# Spin-pairing energy of an $l^N$ shell from the scalars of $U(2l+1)$

The Coulomb repulsion splits a configuration $l^N$ into terms $^{2S+1}L$. Under the premises of Section 1, the centre of gravity of all terms with total spin $S$ is

$$\bar E(S)=E_{\mathrm{av}}+D\,\big[\langle S(S+1)\rangle-S(S+1)\big]. \tag{1}$$

Here $E_{\mathrm{av}}$ and $\langle S(S+1)\rangle$ are averages over all states of the configuration. The coefficient $D$ is the **spin-pairing energy parameter**, and for a fixed radial function it does not depend on $N$. We derive Eq. (1) by replacing the repulsion with its average over the group $U(2l+1)$. We then evaluate $D$ for d and f shells and apply it to the quintet–triplet gap of a model of Fe²⁺ $3d^6$.

## 1. Premises and conventions

1. **One open shell.** $N$ electrons occupy a shell with orbital angular momentum $l\ge1$. We write $n=2l+1$ for the number of orbitals, so that $0\le N\le 2n$. All other occupied shells are closed.
2. **One radial function.** The orbitals are $R(r)Y_{lm}(\Omega)$, with the same real $R$ for every $m$, both spin directions and every term. The normalisation is $\int_0^\infty R^2r^2\,dr=1$. Different values of $N$ are compared at the same $R$.
3. **First-order energies.** The energies are the eigenvalues of the nonrelativistic Hamiltonian restricted to the configuration. The model contains no mixing with other configurations, no spin–orbit coupling and no external field.
4. **Spherical core.** The closed shells are spherically symmetric and have zero spin. They contribute a constant $E_{\mathrm{core}}$, and every spin-orbital of the open shell has the same one-electron energy $\varepsilon$.

Angular momenta are measured in units of $\hbar$. With these premises the Hamiltonian on the antisymmetric $N$-electron states is

$$H=E_0+V,\qquad E_0=E_{\mathrm{core}}+N\varepsilon,\qquad V=\sum_{i<j}g_{ij}. \tag{2}$$

The pair operator $g$ is the repulsion $e^2/(4\pi\varepsilon_0r_{12})$ restricted to the $n^2$ orbital products $|m_1m_2\rangle$. These products are not symmetrised, and $g$ does not act on spin. The multipole expansion of $1/r_{12}$, followed by the radial integration, gives

$$g=\sum_k F^kP_k(\cos\omega),\qquad F^k=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}R^2(r_1)R^2(r_2)\,r_1^2r_2^2\,dr_1dr_2. \tag{3}$$

In this expression $P_k$ is a Legendre polynomial, $\omega$ is the angle between the two position vectors, and $r_<$ and $r_>$ are the smaller and the larger radius. Parity and the triangle rule restrict the sum to $k=0,2,\dots,2l$. The Slater integrals $F^k$ are positive because their integrands are nonnegative. The superscript on $F^k$ is a label.

The centre of gravity $\bar E(S)$ gives equal weight to every state of spin $S$. A term has $(2S+1)(2L+1)$ states, and the factor $2S+1$ is common to all terms in the average. If $\Pi_S$ is the projector onto the states of spin $S$, then

$$\bar E(S)=\frac{\sum_{\tau,L}(2L+1)\,E(\tau SL)}{\sum_{\tau,L}(2L+1)}=\frac{\operatorname{Tr}(\Pi_SH)}{\operatorname{Tr}\Pi_S}, \tag{4}$$

where $\tau$ distinguishes terms with the same $S$ and $L$. A trace does not depend on the basis, so Eq. (4) can be evaluated without finding the individual term energies.

## 2. The orbital group and its scalars

Let $u$ be a unitary $n\times n$ matrix that mixes the orbitals $|m\rangle$ and leaves spin untouched. These matrices form the group $U(n)=U(2l+1)$. On $N$ electrons the group acts through

$$\mathcal U(u)=u\otimes u\otimes\dots\otimes u .$$

Every electron is transformed by the same matrix, so $\mathcal U$ commutes with permutations of the electrons and preserves antisymmetry. It acts on orbital variables, so it commutes with the total spin and hence with $\Pi_S$.

To count the states of spin $S$, note that $\binom{n}{N/2+M_S}\binom{n}{N/2-M_S}$ determinants have spin projection $M_S$. Each spin multiplet with $S\ge|M_S|$ contributes one state to this number. Subtracting the count at $M_S=S+1$ from the count at $M_S=S$ leaves the number of multiplets of spin $S$:

$$\nu_S=\binom{n}{N/2+S}\binom{n}{N/2-S}-\binom{n}{N/2+S+1}\binom{n}{N/2-S-1}. \tag{5}$$

A binomial coefficient is zero when its lower entry lies outside the range from $0$ to $n$. It follows that $\operatorname{Tr}\Pi_S=(2S+1)\nu_S$.

By Schur–Weyl duality, the $\nu_S$ states with given $S$ and $M_S$ carry one irreducible representation of $U(n)$. Its Young diagram has two columns, of lengths $N/2+S$ and $N/2-S$. At fixed $N$ the spin therefore labels a representation of $U(n)$, and the terms of that spin are the parts into which it splits under the rotation subgroup.

A **scalar** of $U(n)$ is an operator that commutes with every $\mathcal U(u)$. The generators of the group are $G_{mm'}=\sum_i\big(|m\rangle\langle m'|\big)_i$, and the linear Casimir operator is $\mathcal C_1=\sum_mG_{mm}=N$. For the quadratic one we introduce the orbital exchange operator $T$, defined by $T|m_1m_2\rangle=|m_2m_1\rangle$. Then

$$\mathcal C_2=\sum_{m,m'}G_{mm'}G_{m'm}=nN+2\mathcal T,\qquad \mathcal T=\sum_{i<j}T_{ij}. \tag{6}$$

The products in which both generators act on the same electron give $n$ for each electron. The products acting on two different electrons give $\sum_{m,m'}|m\rangle\langle m'|\otimes|m'\rangle\langle m|=T$, and each pair occurs twice. Since $T$ commutes with $u\otimes u$, the operator $\mathcal T$ is a scalar.

## 3. The centre of gravity depends on the scalar part of the repulsion

The group $U(n)$ is compact, so it has an invariant (Haar) measure $du$ with total weight one. We define the scalar part of the pair operator as

$$g^{\mathrm{sc}}=\int du\,(u\otimes u)\,g\,(u\otimes u)^\dagger . \tag{7}$$

Conjugating Eq. (7) with $v\otimes v$, for any $v$ in the group, replaces $u$ by $vu$ in the integrand. The measure is invariant under this replacement, so $g^{\mathrm{sc}}$ commutes with every $v\otimes v$.

The cyclic property of the trace and the relation $\mathcal U^\dagger\Pi_S\,\mathcal U=\Pi_S$ give

$$\operatorname{Tr}(\Pi_SV)=\operatorname{Tr}\big(\Pi_S\,\mathcal UV\mathcal U^\dagger\big)$$

for every $u$. In $\mathcal Ug_{ij}\,\mathcal U^\dagger$, the factors of $u$ and $u^\dagger$ belonging to electrons other than $i$ and $j$ cancel. Integrating over $u$ thus turns each $g_{ij}$ into $g^{\mathrm{sc}}_{ij}$, while the left side is unchanged:

$$\operatorname{Tr}(\Pi_SV)=\operatorname{Tr}(\Pi_SV^{\mathrm{sc}}),\qquad V^{\mathrm{sc}}=\sum_{i<j}g^{\mathrm{sc}}_{ij}. \tag{8}$$

The remainder $V-V^{\mathrm{sc}}$ has zero trace within each spin. It can separate the terms of a given spin from one another, but it leaves their centre of gravity in place.

## 4. The scalar part has two parameters

Three kinds of group element fix the form of $g^{\mathrm{sc}}$.

**Phase changes.** Take $u$ diagonal, with entries $e^{i\theta_m}$. Conjugation multiplies the element $\langle m_1m_2|g^{\mathrm{sc}}|m_3m_4\rangle$ by

$$\exp\big[i(\theta_{m_1}+\theta_{m_2}-\theta_{m_3}-\theta_{m_4})\big].$$

The element must be unchanged for arbitrary phases. It therefore vanishes unless $(m_3,m_4)$ equals $(m_1,m_2)$ or $(m_2,m_1)$.

**Permutations of the orbitals.** A permutation matrix is unitary, and it can take any ordered pair of distinct orbitals into any other. The surviving elements thus reduce to three numbers, independent of the choice of $m\ne m'$:

$$a=\langle mm'|g^{\mathrm{sc}}|mm'\rangle,\qquad b=\langle mm'|g^{\mathrm{sc}}|m'm\rangle,\qquad z=\langle mm|g^{\mathrm{sc}}|mm\rangle .$$

In operator form this reads

$$g^{\mathrm{sc}}=a+bT+(z-a-b)\,Q,\qquad Q=\sum_m|mm\rangle\langle mm| .$$

**Mixing of two orbitals.** The operators $g^{\mathrm{sc}}$, $1$ and $T$ are scalars, so $(z-a-b)Q$ must be a scalar too. Some $u$ takes $|m\rangle$ into $|\phi\rangle=(|m\rangle+|m'\rangle)/\sqrt2$. The expectation value of $Q$ is $1$ in $|mm\rangle$, whereas in $|\phi\phi\rangle$ it is $\tfrac14+\tfrac14=\tfrac12$. Hence $Q$ is not a scalar, and its coefficient must vanish. We obtain

$$g^{\mathrm{sc}}=a+bT,\qquad V^{\mathrm{sc}}=\tfrac12N(N-1)\,a+b\,\mathcal T. \tag{9}$$

By Eq. (6), $V^{\mathrm{sc}}$ is a function of the two Casimir operators $\mathcal C_1$ and $\mathcal C_2$. The numbers $a$ and $b$ belong to the two-electron operator $g$, whose definition does not involve $N$. They are consequently the same for every occupation of the shell.

## 5. Antisymmetry turns orbital exchange into spin

Let $T^\sigma_{ij}$ exchange the spins of electrons $i$ and $j$. It has the eigenvalue $+1$ on the triplet of the pair and $-1$ on the singlet. The product $\mathbf s_i\cdot\mathbf s_j$ has the eigenvalues $\tfrac14$ and $-\tfrac34$ on the same states, so $T^\sigma_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$.

Exchanging both the orbitals and the spins exchanges the electrons, which means $T_{ij}T^\sigma_{ij}=-1$ on antisymmetric states. Multiplying by $T^\sigma_{ij}$, whose square is one, gives on these states

$$T_{ij}=-\tfrac12-2\,\mathbf s_i\cdot\mathbf s_j. \tag{10}$$

The square of the total spin is $\mathbf S^2=\tfrac34N+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$. Summing Eq. (10) over the $\tfrac12N(N-1)$ pairs therefore yields

$$\mathcal T=-\tfrac14N(N-1)-\mathbf S^2+\tfrac34N=N-\tfrac14N^2-\mathbf S^2. \tag{11}$$

Every state of spin $S$ is thus an eigenstate of $V^{\mathrm{sc}}$, with an eigenvalue fixed by $N$ and $S$. Equations (4), (8), (9) and (11) combine to give

$$\bar E(S)=E_0+\tfrac12N(N-1)\,a+b\,\big[N-\tfrac14N^2-S(S+1)\big]. \tag{12}$$

The configuration average $E_{\mathrm{av}}$ is the mean of $\bar E(S)$ with the weights $(2S+1)\nu_S$. Equation (12) is linear in $S(S+1)$, so this mean is the same expression with $\langle S(S+1)\rangle$ in place of $S(S+1)$. Subtracting the mean from Eq. (12) removes all contributions that do not depend on spin:

$$\bar E(S)-E_{\mathrm{av}}=b\,\big[\langle S(S+1)\rangle-S(S+1)\big].$$

This proves Eq. (1), with $D=b$ independent of $N$. For $N=2$, Eq. (12) places the singlets at $E_0+a+b$ and the triplets at $E_0+a-b$. The parameter $D$ is therefore half the distance between the singlet and triplet centres of gravity of $l^2$.

## 6. The two parameters in terms of Slater integrals

Write $\operatorname{tr}$ for the trace over the $n^2$ orbital products. Both $1$ and $T$ commute with $u\otimes u$, so the average in Eq. (7) preserves $\operatorname{tr}g$ and $\operatorname{tr}(gT)$. With $\operatorname{tr}1=n^2$, $\operatorname{tr}T=n$ and $T^2=1$, Eq. (9) gives

$$\operatorname{tr}g=n^2a+nb,\qquad \operatorname{tr}(gT)=na+n^2b. \tag{13}$$

To evaluate the left sides we use the addition theorem of the spherical harmonics,

$$\sum_mY_{lm}^*(\Omega_1)\,Y_{lm}(\Omega_2)=\frac{n}{4\pi}P_l(\cos\omega).$$

In $\operatorname{tr}g=\sum_{m,m'}\langle mm'|g|mm'\rangle$, each sum contains two harmonics at the same point and gives the constant $n/4\pi$. In $\operatorname{tr}(gT)=\sum_{m,m'}\langle mm'|g|m'm\rangle$, each sum connects the two points and gives $(n/4\pi)P_l(\cos\omega)$. Both integrands are then functions of $x=\cos\omega$, for which $\iint d\Omega_1d\Omega_2=8\pi^2\int_{-1}^1dx$. Inserting Eq. (3), we find

$$\operatorname{tr}g=\frac{n^2}{2}\sum_kF^k\int_{-1}^1P_k\,dx=n^2F^0,\qquad \operatorname{tr}(gT)=n^2\sum_kw_kF^k .$$

The weights are Legendre integrals, equal to squares of $3j$ symbols:

$$w_k=\frac12\int_{-1}^1P_l(x)^2P_k(x)\,dx=\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2. \tag{14}$$

The normalisation of $P_l$ gives $w_0=1/n$. We collect the other multipoles in

$$X=\sum_{k=2,4,\dots,2l}w_kF^k ,$$

so that Eq. (13), divided by $n$, becomes

$$na+b=nF^0,\qquad a+nb=F^0+nX .$$

Multiplying the second equation by $n$ and subtracting the first eliminates both $a$ and $F^0$, leaving $(n^2-1)\,b=n^2X$. The solution is

$$D=b=\frac{n^2}{n^2-1}\,X=\frac{(2l+1)^2}{4l(l+1)}\sum_{k>0}w_kF^k,\qquad a=F^0-\frac Dn. \tag{15}$$

The monopole integral $F^0$ is absent from $D$, because it shifts all states of the configuration by the same amount.

## 7. The configuration averages

The space of all states of $l^N$ is invariant under spin rotations. The operators $S_x^2$, $S_y^2$ and $S_z^2$ have equal traces on it, and so $\langle S(S+1)\rangle=3\langle S_z^2\rangle$.

We evaluate $\langle S_z^2\rangle$ in the basis of determinants. Label the $2n$ spin-orbitals by $\mu$, with spin projections $\sigma_\mu=\pm\tfrac12$ and occupations $q_\mu=0$ or $1$. Then $S_z=\sum_\mu\sigma_\mu q_\mu$. All $\binom{2n}{N}$ determinants have equal weight, which gives

$$\langle q_\mu^2\rangle=\frac{N}{2n},\qquad \langle q_\mu q_{\mu'}\rangle=\frac{N(N-1)}{2n(2n-1)}\quad(\mu\ne\mu').$$

The projections satisfy $\sum_\mu\sigma_\mu=0$ and $\sum_\mu\sigma_\mu^2=n/2$, and hence $\sum_{\mu\ne\mu'}\sigma_\mu\sigma_{\mu'}=-n/2$. Therefore

$$\langle S(S+1)\rangle=\frac{3n}{2}\left[\frac{N}{2n}-\frac{N(N-1)}{2n(2n-1)}\right]=\frac{3N(4l+2-N)}{4(4l+1)}. \tag{16}$$

With this value, the average of the square bracket in Eq. (12) is

$$N-\tfrac14N^2-\langle S(S+1)\rangle=-\frac{N(N-1)}{2}\,\frac{n-2}{2n-1}.$$

We insert $a$ and $b$ from Eq. (15) and use $\frac1n+\frac{n-2}{2n-1}=\frac{n^2-1}{n(2n-1)}$. The result is

$$E_{\mathrm{av}}=E_0+\frac{N(N-1)}{2}\left[F^0-\frac{2l+1}{4l+1}\,X\right]. \tag{17}$$

Equations (15), (16) and (17) determine every quantity on the right of Eq. (1).

## 8. The d and f shells

### d shell

For $l=2$, Eq. (14) gives $w_2=w_4=\tfrac{2}{35}$. The prefactor in Eq. (15) is $\tfrac{25}{24}$, so

$$D=\frac{5}{84}\,\big(F^2+F^4\big). \tag{18}$$

The Racah parameters of the d shell are defined by

$$A=F^0-\frac{F^4}{9},\qquad B=\frac{F^2}{49}-\frac{5F^4}{441},\qquad C=\frac{5F^4}{63}.$$

Solving for the Slater integrals gives

$$F^0=A+\tfrac75C,\qquad F^2=49B+7C,\qquad F^4=\tfrac{63}{5}C. \tag{19}$$

The sum in Eq. (18) is then $F^2+F^4=49B+\tfrac{98}{5}C$, and

$$\boxed{D(d^N)=\tfrac{35}{12}B+\tfrac76C=\tfrac76\left(\tfrac52B+C\right).} \tag{20}$$

### f shell

For $l=3$, Eq. (14) gives $w_2=\tfrac{4}{105}$, $w_4=\tfrac{2}{77}$ and $w_6=\tfrac{100}{3003}$. The prefactor in Eq. (15) is $\tfrac{49}{48}$. We define the reduced Slater integrals, written with subscripts, by

$$F_2=\frac{F^2}{15^2},\qquad F_4=\frac{F^4}{33^2},\qquad F_6=\left(\frac{5}{429}\right)^2F^6 .$$

Equation (15) then becomes

$$D=\frac{7}{180}F^2+\frac{7}{264}F^4+\frac{175}{5148}F^6=\frac{70F_2+231F_4+2002F_6}{8}.$$

The Racah parameter $E^1$, whose superscript is again a label, is defined as $E^1=(70F_2+231F_4+2002F_6)/9$. It contains the same combination of integrals, so

$$\boxed{D(f^N)=\tfrac98E^1.} \tag{21}$$

### Consequences

**Order of the spins.** For both shells $D$ is a sum of Slater integrals with positive coefficients. Hence $D>0$, and the centres of gravity descend as $S$ increases.

**Interval rule.** When the spins $S$ and $S-1$ both occur in the configuration, Eq. (1) gives

$$\bar E(S-1)-\bar E(S)=D\,\big[S(S+1)-(S-1)S\big]=2SD. \tag{22}$$

**Electrons and holes.** Equations (5) and (16) are unchanged under $N\to2n-N$. The configurations $l^N$ and $l^{4l+2-N}$ thus have the same spins and, at equal $D$, the same offsets $\bar E(S)-E_{\mathrm{av}}$.

## 9. The configuration $d^6$

For $n=5$ and $N=6$, Eq. (5) gives $\nu_2=5$, $\nu_1=45$ and $\nu_0=50$. Equation (16) gives $\langle S(S+1)\rangle=2$, which is also the value of $S(S+1)$ for a triplet. By Eq. (1), the triplet centre of gravity coincides with $E_{\mathrm{av}}$, the quintet lies $4D$ below it, and the singlet centre lies $2D$ above it. We define the quintet–triplet gap $\Delta$ as the distance between the two centres of gravity:

$$\Delta=\bar E(1)-\bar E(2)=4D=\tfrac{35}{3}B+\tfrac{14}{3}C. \tag{23}$$

### Check by summing over determinants

Equation (23) can also be obtained without the group average. By the Slater–Condon rules, the expectation value of $V$ in a determinant is a sum over electron pairs. A pair with opposite spins contributes $J_{mm'}=\langle mm'|g|mm'\rangle$. A pair with parallel spins contributes $J_{mm'}-K_{mm'}$, where $K_{mm'}=\langle mm'|g|m'm\rangle$. Applying the addition theorem to $P_k$ in Eq. (3) gives

$$J_{mm'}=\sum_kF^kc^k_{mm}c^k_{m'm'},\qquad K_{mm'}=\sum_kF^k\big(c^k_{mm'}\big)^2,$$

with the angular coefficients

$$c^k_{mm'}=(-1)^m\,n\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&m-m'&m'\end{pmatrix}.$$

Both integrals are unchanged when $m$ and $m'$ are swapped or when both change sign. With Eq. (19), the following entries therefore cover the d shell.

| $(m,m')$ | $J_{mm'}$ | $K_{mm'}$ |
|---|---|---|
| $(2,2)$ | $A+4B+2C$ | equal to $J$ |
| $(1,1)$ | $A+B+2C$ | equal to $J$ |
| $(0,0)$ | $A+4B+3C$ | equal to $J$ |
| $(2,1)$ | $A-2B+C$ | $6B+C$ |
| $(2,0)$ | $A-4B+C$ | $4B+C$ |
| $(2,-1)$ | $A-2B+C$ | $C$ |
| $(2,-2)$ | $A+4B+2C$ | $2C$ |
| $(1,0)$ | $A+2B+C$ | $B+C$ |
| $(1,-1)$ | $A+B+2C$ | $6B+2C$ |

The mean of $J-K$ over the ten pairs of distinct orbitals is $A-\tfrac72B$. The mean of $J$ over all 25 ordered pairs is $A+\tfrac75C$. In the set of determinants with a given $M_S$, all orbital pairs of each kind occur equally often, so these two means determine the mean of $V$.

The five determinants with $M_S=2$ have five electrons with spin up and one with spin down. Their values of $M_L$ run from $-2$ to $2$, so the quintet states form a single term $^5D$. Each determinant has ten parallel and five opposite pairs, which gives

$$E(^5D)-E_0=10\left(A-\tfrac72B\right)+5\left(A+\tfrac75C\right)=15A-35B+7C .$$

The 50 determinants with $M_S=1$ have four electrons with spin up and two with spin down. Each has seven parallel and eight opposite pairs, so their mean repulsion is $15A-\tfrac{49}{2}B+\tfrac{56}{5}C$. They span 45 triplet states and five quintet states. The quintet energy does not depend on $M_S$, and removing its share from the trace leaves

$$\bar E(1)-E_0=\frac{50\left(15A-\tfrac{49}{2}B+\tfrac{56}{5}C\right)-5\,(15A-35B+7C)}{45}=15A-\tfrac{70}{3}B+\tfrac{35}{3}C .$$

The difference $\bar E(1)-E(^5D)$ is $\tfrac{35}{3}B+\tfrac{14}{3}C$, in agreement with Eq. (23).

### The gap to a single triplet term

At $M_S=1$ the largest orbital projection is $M_L=5$. One determinant reaches it, with spin up in $m=2,1,0,-1$ and spin down in $m=2,1$. Since $H$ conserves $M_L$ and $M_S$, this determinant is an eigenstate. It cannot belong to $^5D$, so it belongs to a term $^3H$.

From the table, its spin-up pairs contribute $6A-21B$, its spin-down pair $A-8B$, and its opposite pairs $8A-2B+11C$. The total is $15A-31B+11C$, and hence

$$E(^3H)-E(^5D)=4B+4C,\qquad \bar E(1)-E(^3H)=\tfrac{23}{3}B+\tfrac23C. \tag{24}$$

For positive $B$ and $C$ the term $^3H$ lies below the triplet centre of gravity. The lowest triplet lies at or below $^3H$, so its energy measured from $^5D$ is smaller than $\Delta$.

## 10. Numerical illustration: a model of Fe²⁺ $3d^6$

We model the free Fe²⁺ ion as a $3d^6$ shell obeying the premises of Section 1, with the assumed parameters $B=$ 0.12 eV and $C=$ 0.48 eV. All energies below are results of this model. The quantities $A$ and $E_0$ cancel from energy differences and need no values.

Equation (19) gives $F^2=$ 9.24 eV and $F^4=$ 6.05 eV. Equations (18) and (20) both give the spin-pairing energy parameter $D=$ 0.910 eV. According to Eqs. (1) and (5), the 210 states of the configuration are distributed as follows.

| Spin | States, $(2S+1)\nu_S$ | $\bar E(S)-E_{\mathrm{av}}$ | Value in eV |
|---|---|---|---|
| $S=2$ | 25 | $-4D$ | −3.64 |
| $S=1$ | 135 | $0$ | 0 |
| $S=0$ | 50 | $+2D$ | 1.82 |

The offsets, weighted by the numbers of states, sum to zero, as the definition of $E_{\mathrm{av}}$ requires. By Eq. (24), the single term $^3H$ lies 2.40 eV above $^5D$ and 1.24 eV below the triplet centre of gravity. By Eq. (23), the quintet–triplet gap of the model, from $^5D$ to the centre of gravity of all triplets, is $\Delta=4D=$ **3.64 eV**.

The parameter $C$ is varied in the plot at fixed $B=$ 0.12 eV, with energies measured from $^5D$ and the assumed value $C=$ 0.48 eV marked. The triplet and singlet centres of gravity rise linearly, at $4D$ and $6D$, and keep the ratio $2:3$ required by the interval rule. The single term $^3H$ stays below the triplet centre throughout, by $\tfrac{23}{3}B+\tfrac23C$, a distance that changes only slowly with $C$.

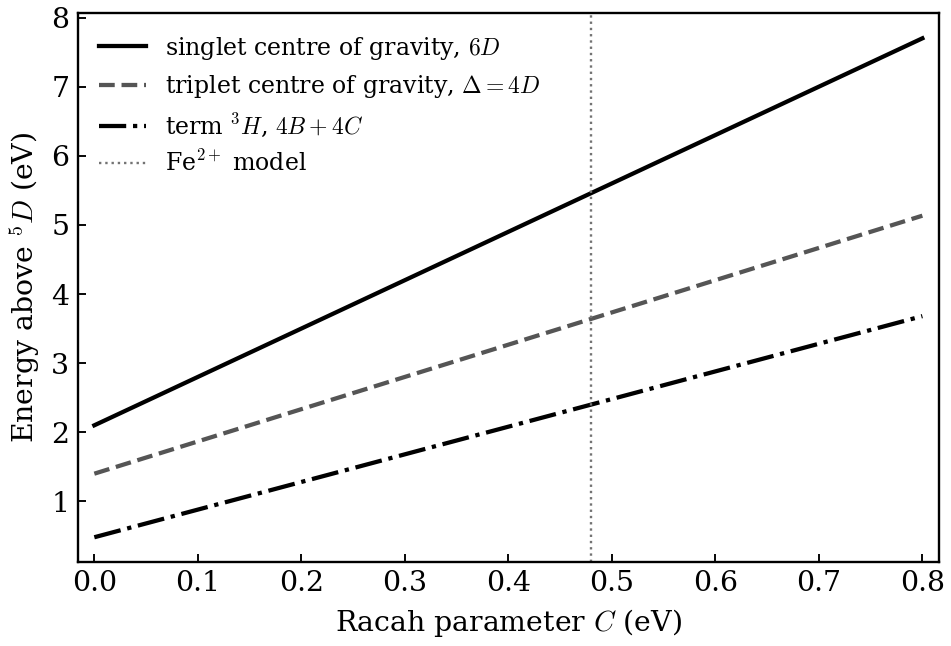

